\section*{Premises and conventions}

I describe a molecule by $n$ internal coordinates $q=(q_1,\dots,q_n)$, such as bond angles and torsions. Coordinates that the model freezes are absent from $q$. My premises are these.
\begin{itemize}
\item The position of atom $a$, of mass $m_a$, is a smooth function $\mathbf r_a(q)$ without explicit time dependence, and the constraint forces do no work.
\item The derivatives $\partial\mathbf r_a/\partial q_i$, stacked over all atoms, form a matrix of rank $n$ in the coordinate region used.
\item The potential energy $U(q)$ is smooth, and the motion is classical.
\end{itemize}
Vectors are columns, a dot is a time derivative, and $g_{,i}$ means the matrix $\partial g/\partial q_i$. Subscripts $q$ and $p$ on $H$ denote gradients. The time step is $\tau$, and $s=\tau/2$. Angles are in radians.

\section*{From Cartesian velocities to the Hamiltonian}

The chain rule gives $\dot{\mathbf r}_a=\sum_i(\partial\mathbf r_a/\partial q_i)\dot q_i$. I insert this into the kinetic energy $K=\tfrac12\sum_a m_a|\dot{\mathbf r}_a|^2$ and collect the coefficients:
\begin{equation}
K=\tfrac12\dot q^{T}g(q)\dot q,\qquad
g_{ij}(q)=\sum_a m_a\,\frac{\partial\mathbf r_a}{\partial q_i}\cdot\frac{\partial\mathbf r_a}{\partial q_j}.
\label{metric}
\end{equation}
The matrix $g$ is symmetric. For a nonzero vector $v$, the number $v^{T}gv$ is $\sum_a m_a|\sum_i v_i\,\partial\mathbf r_a/\partial q_i|^2$, which is positive by the rank premise. So $g$ is positive definite and has an inverse.

With $L=K-U$ the conjugate momenta are $p=\partial L/\partial\dot q=g\dot q$, hence $\dot q=g^{-1}p$. The Legendre transform then gives
\begin{equation}
H(q,p)=p^{T}\dot q-L=\tfrac12p^{T}g(q)^{-1}p+U(q).
\label{ham}
\end{equation}
If $g$ depends on $q$, the kinetic term depends on both $q$ and $p$, so this $H$ is not a sum of a function of $p$ and a function of $q$.

\section*{The force on an internal momentum}

Hamilton's equation is $\dot p_i=-\partial H/\partial q_i$, with $p$ held fixed in the derivative. I need the derivative of an inverse matrix. Differentiating $g\,g^{-1}=1$ gives $g_{,i}g^{-1}+g\,\partial_i(g^{-1})=0$, so
\begin{equation}
\frac{\partial g^{-1}}{\partial q_i}=-g^{-1}g_{,i}\,g^{-1}.
\label{inverse}
\end{equation}
Therefore
\begin{equation}
\dot p_i=\tfrac12p^{T}g^{-1}g_{,i}\,g^{-1}p-\frac{\partial U}{\partial q_i}
=\tfrac12\dot q^{T}g_{,i}\,\dot q-\frac{\partial U}{\partial q_i}.
\label{force}
\end{equation}
The last form uses $g^{-1}p=\dot q$ and the symmetry of $g$. I call its first term the metric force.

The sign deserves a check. At fixed $p$ the kinetic energy has the derivative $-\tfrac12\dot q^{T}g_{,i}\dot q$, and at fixed $\dot q$ it has the derivative $+\tfrac12\dot q^{T}g_{,i}\dot q$. Hamilton's equation subtracts the first. Lagrange's equation $\dot p_i=\partial L/\partial q_i$ adds the second. Both give \eqref{force}.

\section*{A symplectic leapfrog for this Hamiltonian}

I first try the explicit half kick, which sends $p$ to $p-sH_q(q,p)$ at fixed $q$. For one coordinate, $H_q=U'-g'p^2/(2g^2)$, and the Jacobian determinant of the kick is
\begin{equation}
1-s\frac{\partial^2H}{\partial p\,\partial q}=1+s\,\frac{g'}{g}\,\dot q .
\label{naive}
\end{equation}
It differs from one whenever $g'\dot q\neq0$. A symplectic map preserves phase-space volume, so this kick is not symplectic.

The generalised leapfrog puts the half-step momentum $P$ into every gradient:
\begin{align}
P&=p-sH_q(q,P),\label{l1}\\
q'&=q+s\left[H_p(q,P)+H_p(q',P)\right],\label{l2}\\
p'&=P-sH_q(q',P).\label{l3}
\end{align}
At $s=0$ the equations for $P$ and $q'$ have the solutions $P=p$ and $q'=q$, and their derivative with respect to the unknowns is the unit matrix. By the implicit function theorem a unique nearby solution exists for small enough $s$.

\paragraph{Symplecticity.} I split the step into two maps. The map $\mathcal A_s$ takes $(q,p)$ to $(Q,P)$ with
\begin{equation}
P=p-sH_q(q,P),\qquad Q=q+sH_p(q,P).
\label{mapa}
\end{equation}
Define $F(q,P)=q^{T}P+sH(q,P)$. Then \eqref{mapa} says $p=\partial F/\partial q$ and $Q=\partial F/\partial P$, so $dF=\sum_i(p_i\,dq_i+Q_i\,dP_i)$. The exterior derivative of $dF$ vanishes:
\begin{equation}
0=\sum_i\left(dp_i\wedge dq_i+dQ_i\wedge dP_i\right).
\end{equation}
Since $dp_i\wedge dq_i=-dq_i\wedge dp_i$, this is $\sum_i dQ_i\wedge dP_i=\sum_i dq_i\wedge dp_i$, and $\mathcal A_s$ is symplectic.

The second map is $\mathcal B_s=(\mathcal A_{-s})^{-1}$. To write it out, I replace $s$ by $-s$ in \eqref{mapa} and exchange the roles of old and new variables. A point $(Q,P)$ then goes to $(q',p')$ with
\begin{equation}
q'=Q+sH_p(q',P),\qquad p'=P-sH_q(q',P).
\end{equation}
As the inverse of a symplectic map, $\mathcal B_s$ is symplectic. Eliminating $Q$ from $\mathcal B_s\circ\mathcal A_s$ reproduces \eqref{l1}--\eqref{l3}. The full step $\Psi_\tau=\mathcal B_s\circ\mathcal A_s$ is therefore symplectic.

\paragraph{Order.} From $\mathcal B_{-s}=\mathcal A_s^{-1}$ and $\mathcal A_{-s}=\mathcal B_s^{-1}$ I get
\begin{equation}
\Psi_{-\tau}\circ\Psi_\tau=\mathcal A_s^{-1}\circ\mathcal B_s^{-1}\circ\mathcal B_s\circ\mathcal A_s=1 .
\end{equation}
Let $\Phi_\tau$ be the true flow and write $\Psi_\tau(x)=\Phi_\tau(x)+\tau^{k+1}C(x)+O(\tau^{k+2})$ with $C$ not identically zero. Substitution gives
\begin{equation}
\Psi_{-\tau}(\Psi_\tau(x))=x+\tau^{k+1}\left[1+(-1)^{k+1}\right]C(x)+O(\tau^{k+2}).
\end{equation}
The left side is $x$, so an odd $k$ would force $C=0$. Hence $k$ is even. Expanding \eqref{l1}--\eqref{l3} to first order in $\tau$ reproduces Hamilton's equations, so $k\geq1$. Together these give $k\geq2$, and the step is accurate at least to second order.

\paragraph{Where the implicitness enters.} With \eqref{ham} the first stage reads
\begin{equation}
P_i=p_i+s\left[\tfrac12P^{T}g^{-1}g_{,i}\,g^{-1}P-\frac{\partial U}{\partial q_i}\right],
\label{implicit}
\end{equation}
with $g$, $g_{,i}$ and $U$ taken at the old $q$. The unknown $P$ stands on both sides. The second stage is
\begin{equation}
q'=q+s\left[g(q)^{-1}+g(q')^{-1}\right]P,
\end{equation}
with the unknown $q'$ on both sides. The third stage is explicit. If $g$ is constant, every $g_{,i}$ vanishes, the second stage becomes $q'=q+\tau g^{-1}P$, and the scheme is the explicit velocity Verlet step.

\section*{Equipartition in internal coordinates}

Now I take the canonical density proportional to $e^{-H/k_BT}$ with respect to $dq\,dp$, and I assume that its integral is finite. At fixed $q$ the density is Gaussian in $p$, because $g^{-1}$ is positive definite. I integrate by parts over $p_j$, and the boundary term vanishes:
\begin{equation}
\int p_i\,\frac{\partial H}{\partial p_j}\,e^{-H/k_BT}dp
=-k_BT\int p_i\,\frac{\partial}{\partial p_j}e^{-H/k_BT}dp
=k_BT\,\delta_{ij}\int e^{-H/k_BT}dp .
\end{equation}
Since $\partial H/\partial p_j=\dot q_j$,
\begin{equation}
\langle p_i\dot q_j\rangle_q=k_BT\,\delta_{ij},
\label{equi}
\end{equation}
where the subscript marks an average at fixed $q$. The right side does not depend on $q$, so the same value holds for the average over all $q$. Multiplying $\langle p\,\dot q^{T}\rangle_q=k_BT\,1$ from the left by $g^{-1}$ gives
\begin{equation}
\langle\dot q\,\dot q^{T}\rangle_q=k_BT\,g(q)^{-1}.
\label{vel}
\end{equation}
Half the trace of \eqref{equi} gives the mean kinetic energy $nk_BT/2$ at each $q$.

The energy is not assigned to the diagonal terms $\tfrac12g_{ii}\dot q_i^2$ one by one. From \eqref{vel}, $g_{ii}\langle\dot q_i^2\rangle_q=k_BT\,g_{ii}(g^{-1})_{ii}$. With the unit vector $e_i$, the Cauchy--Schwarz inequality applied to $g^{1/2}e_i$ and $g^{-1/2}e_i$ gives
\begin{equation}
g_{ii}\,(g^{-1})_{ii}\geq\left(e_i^{T}g^{1/2}g^{-1/2}e_i\right)^2=1 .
\end{equation}
The thermal rate of a coordinate follows from the diagonal element of the inverse, not from the inverse of the diagonal element.

The Gaussian integral over $p$ also fixes the density of the coordinates:
\begin{equation}
\rho(q)\propto\sqrt{\det g(q)}\;e^{-U(q)/k_BT}.
\label{rho}
\end{equation}
This lets me check \eqref{force} against \eqref{vel}. The mean metric force at fixed $q$ is
\begin{equation}
\left\langle\tfrac12\dot q^{T}g_{,i}\dot q\right\rangle_q
=\tfrac12k_BT\,\mathrm{tr}\left(g^{-1}g_{,i}\right)
=\tfrac12k_BT\,\frac{\partial\ln\det g}{\partial q_i},
\label{mean}
\end{equation}
where the last step is Jacobi's formula for the derivative of a determinant. Adding $-\partial U/\partial q_i$ gives $\langle\dot p_i\rangle_q=k_BT\,\partial\ln\rho/\partial q_i$, in agreement with \eqref{rho}.

\section*{A methyl group on a common axis with a silyl group}

I apply this to a model of methylsilane, CH$_3$--SiH$_3$. The C and Si atoms lie on a line fixed in space, at a fixed distance from each other. The molecule can slide along this line and both groups can spin about it. The three C--H bonds have length $r_1$ and make a common angle $\theta$ with the outward axis, $0<\theta<\pi$. The silyl group is rigid. Its Si--H bonds have length $r_2$ and make the fixed angle $\theta_0$ with its own outward axis. The three hydrogens of each group are evenly spaced in azimuth. The azimuths of the groups are $\varphi_1$ for methyl and $\varphi_2$ for silyl, and the torsion is $\varphi=\varphi_2-\varphi_1$.

\paragraph{Moments about the axis.} Each hydrogen of mass $m$ contributes $m$ times its squared distance from the axis:
\begin{equation}
I_1(\theta)=3mr_1^2\sin^2\theta,\qquad I_2=3mr_2^2\sin^2\theta_0 .
\end{equation}

\paragraph{Inertia of the angle $\theta$.} When $\theta$ changes, a methyl hydrogen moves radially at $r_1\cos\theta\,\dot\theta$ and axially, relative to carbon, at $-r_1\sin\theta\,\dot\theta$. Let $M$ be the mass of everything except the methyl hydrogens. The axial motion is a two-body problem for the masses $3m$ and $M$. Apart from the centre-of-mass term it has the reduced mass $3mM/(M+3m)=3m(1-\nu)$, with $\nu=3m/(M+3m)$. Adding radial and axial parts gives
\begin{equation}
A(\theta)=3mr_1^2\left[\cos^2\theta+(1-\nu)\sin^2\theta\right]
=3mr_1^2\left(1-\nu\sin^2\theta\right).
\end{equation}
I take $U$ independent of the centre-of-mass position and of the common azimuth. The centre-of-mass motion then separates, and I drop it.

\paragraph{The metric.} With $\dot\varphi_2=\dot\varphi_1+\dot\varphi$, the kinetic energy is
\begin{equation}
K=\tfrac12A\dot\theta^2+\tfrac12I_1\dot\varphi_1^2+\tfrac12I_2(\dot\varphi_1+\dot\varphi)^2 .
\end{equation}
In the order $(\theta,\varphi_1,\varphi)$ this means
\begin{equation}
g=\begin{pmatrix}A&0&0\\0&I_1+I_2&I_2\\0&I_2&I_2\end{pmatrix},\qquad
g^{-1}=\begin{pmatrix}1/A&0&0\\0&1/I_1&-1/I_1\\0&-1/I_1&1/I_1+1/I_2\end{pmatrix}.
\label{gmodel}
\end{equation}
The torsional element of the inverse defines the reduced moment:
\begin{equation}
(g^{-1})_{\varphi\varphi}=\frac1{I_1}+\frac1{I_2}=\frac1{I_r},\qquad
I_r=\frac{I_1I_2}{I_1+I_2},\qquad
\langle\dot\varphi^2\rangle_q=\frac{k_BT}{I_r}.
\label{reduced}
\end{equation}
The diagonal element $g_{\varphi\varphi}=I_2$ would give the mean square rate $k_BT/I_2$, which is too small by the factor $I_1/(I_1+I_2)$.

\paragraph{Zero angular momentum.} The momentum conjugate to $\varphi_1$ is the angular momentum about the axis, $J=I_1\dot\varphi_1+I_2\dot\varphi_2$. It is conserved because $U$ does not contain $\varphi_1$. At $J=0$ the Hamiltonian from \eqref{gmodel} becomes
\begin{equation}
H_0=\frac{p_\theta^2}{2A(\theta)}+\frac{p_\varphi^2}{2I_r(\theta)}+U(\theta,\varphi),
\label{hzero}
\end{equation}
so $I_r$ is also the inertia in the torsional dynamics. The condition $J=0$ leaves the thermal rate unchanged at given $q$. Equation \eqref{equi} gives $\langle J\dot\varphi\rangle_q=0$, and jointly Gaussian variables with zero covariance are independent.

\paragraph{The leapfrog for the model.} For \eqref{hzero} the torsional half kick is explicit, $P_\varphi=p_\varphi-s\,\partial U/\partial\varphi$. With primes on $A$ and $I_r$ for derivatives by $\theta$, the other half kick is a quadratic equation:
\begin{equation}
aP_\theta^2-P_\theta+b=0,\quad a=\frac{sA'}{2A^2},\quad
b=p_\theta+s\left[\frac{I_r'P_\varphi^2}{2I_r^2}-\frac{\partial U}{\partial\theta}\right].
\end{equation}
The root that tends to $p_\theta$ as $s\to0$ is
\begin{equation}
P_\theta=\frac{2b}{1+\sqrt{1-4ab}},\qquad 4ab\leq1 .
\label{root}
\end{equation}
The derivatives are $A'=-3mr_1^2\nu\sin2\theta$ and $I_r'=I_1'I_2^2/(I_1+I_2)^2$, with $I_1'=3mr_1^2\sin2\theta$. The coordinates then follow from
\begin{align}
\theta'&=\theta+sP_\theta\left[\frac1{A(\theta)}+\frac1{A(\theta')}\right],\label{drift1}\\
\varphi'&=\varphi+sP_\varphi\left[\frac1{I_r(\theta)}+\frac1{I_r(\theta')}\right].\label{drift2}
\end{align}
I solve \eqref{drift1} for $\theta'$, after which \eqref{drift2} is explicit. Here $\theta'$ and $\varphi'$ are the new coordinates. If $\theta$ is frozen, $I_r$ is constant and the torsional step is explicit throughout.

\section*{Numerical illustration: the methyl torsion}

I use atomic masses of 1.008 amu for H, 12.011 amu for C and 28.085 amu for Si. The geometry is assumed: $r_1=$ 1.1 \AA, $r_2=$ 1.5 \AA\ and $\theta=\theta_0=$ 1.23 rad. The temperature is 300 K. The results belong to this model.

The moments about the axis are $I_1=$ 3.25 amu\,\AA$^2$ for methyl and $I_2=$ 6.04 amu\,\AA$^2$ for silyl. They give the reduced moment $I_r=$ 2.11 amu\,\AA$^2$. By \eqref{reduced} the root-mean-square torsional rate is 10.9 rad/ps. Using $g_{\varphi\varphi}=I_2$ in place of $I_r$ would give 6.42 rad/ps.

The thermal torsional rate obtained from $I_r$ stays above the value obtained from $g_{\varphi\varphi}=I_2$ at every methyl angle shown, comes closest to it at $\theta=\pi/2$, and rises steeply as the methyl hydrogens approach the axis. Plotted is the root-mean-square rate against $\theta$ at 300 K, with the silyl angle fixed at $\theta_0=$ 1.23 rad and the bond lengths at $r_1=$ 1.1 \AA\ and $r_2=$ 1.5 \AA. The vertical line marks the methyl angle used in this illustration.

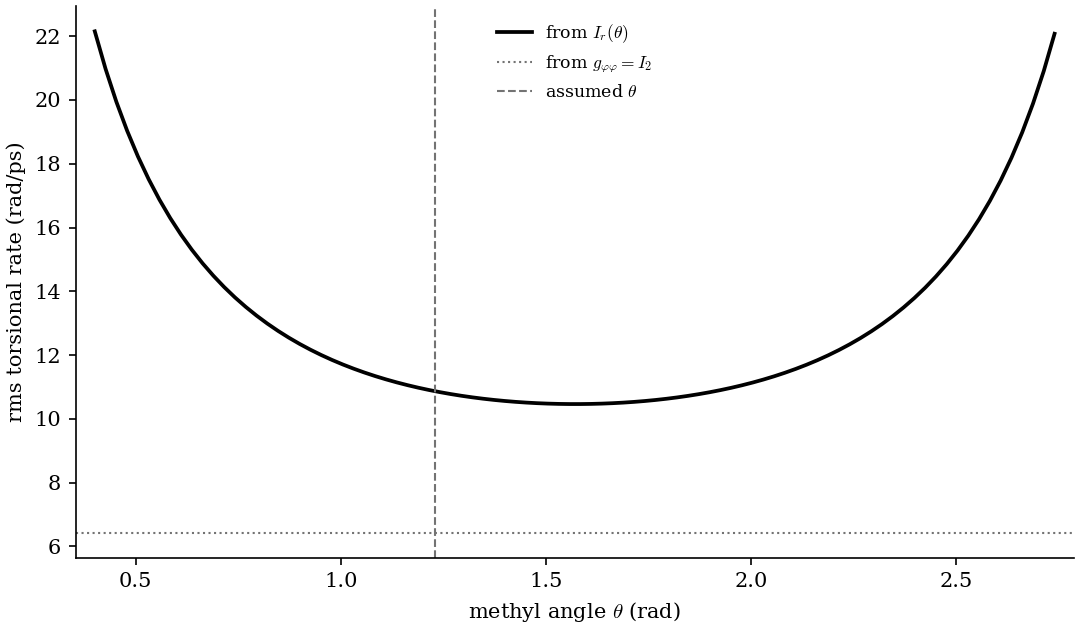

For the metric force on $\theta$ I insert $\det g=A\,I_1I_2$ into \eqref{mean}:
\begin{equation}
\left\langle\tfrac12\dot q^{T}g_{,\theta}\,\dot q\right\rangle_q
=k_BT\left[\cot\theta-\frac{\nu\sin\theta\cos\theta}{1-\nu\sin^2\theta}\right].
\end{equation}
Its value is 8.60 meV/rad. The positive sign means that the thermal spin drives the methyl hydrogens away from the axis.

Finally I carry out the first half kick and the coordinate update with $\tau=$ 1 fs and $J=0$. I start at a stationary point of $U$, with both rates positive and at their thermal root-mean-square values, so $p_\theta=\sqrt{k_BTA}$ and $p_\varphi=\sqrt{k_BTI_r}$. The potential then exerts no force in the first half kick, and $P_\varphi=p_\varphi$. Equation \eqref{root} gives a relative change $P_\theta/p_\theta-1=$ 8.88 × 10⁻⁴, which comes from the metric force alone. Solving \eqref{drift1} gives $\theta'-\theta=$ 0.00852 rad, and \eqref{drift2} then advances the methyl torsion by $\varphi'-\varphi=$ 0.0108 rad.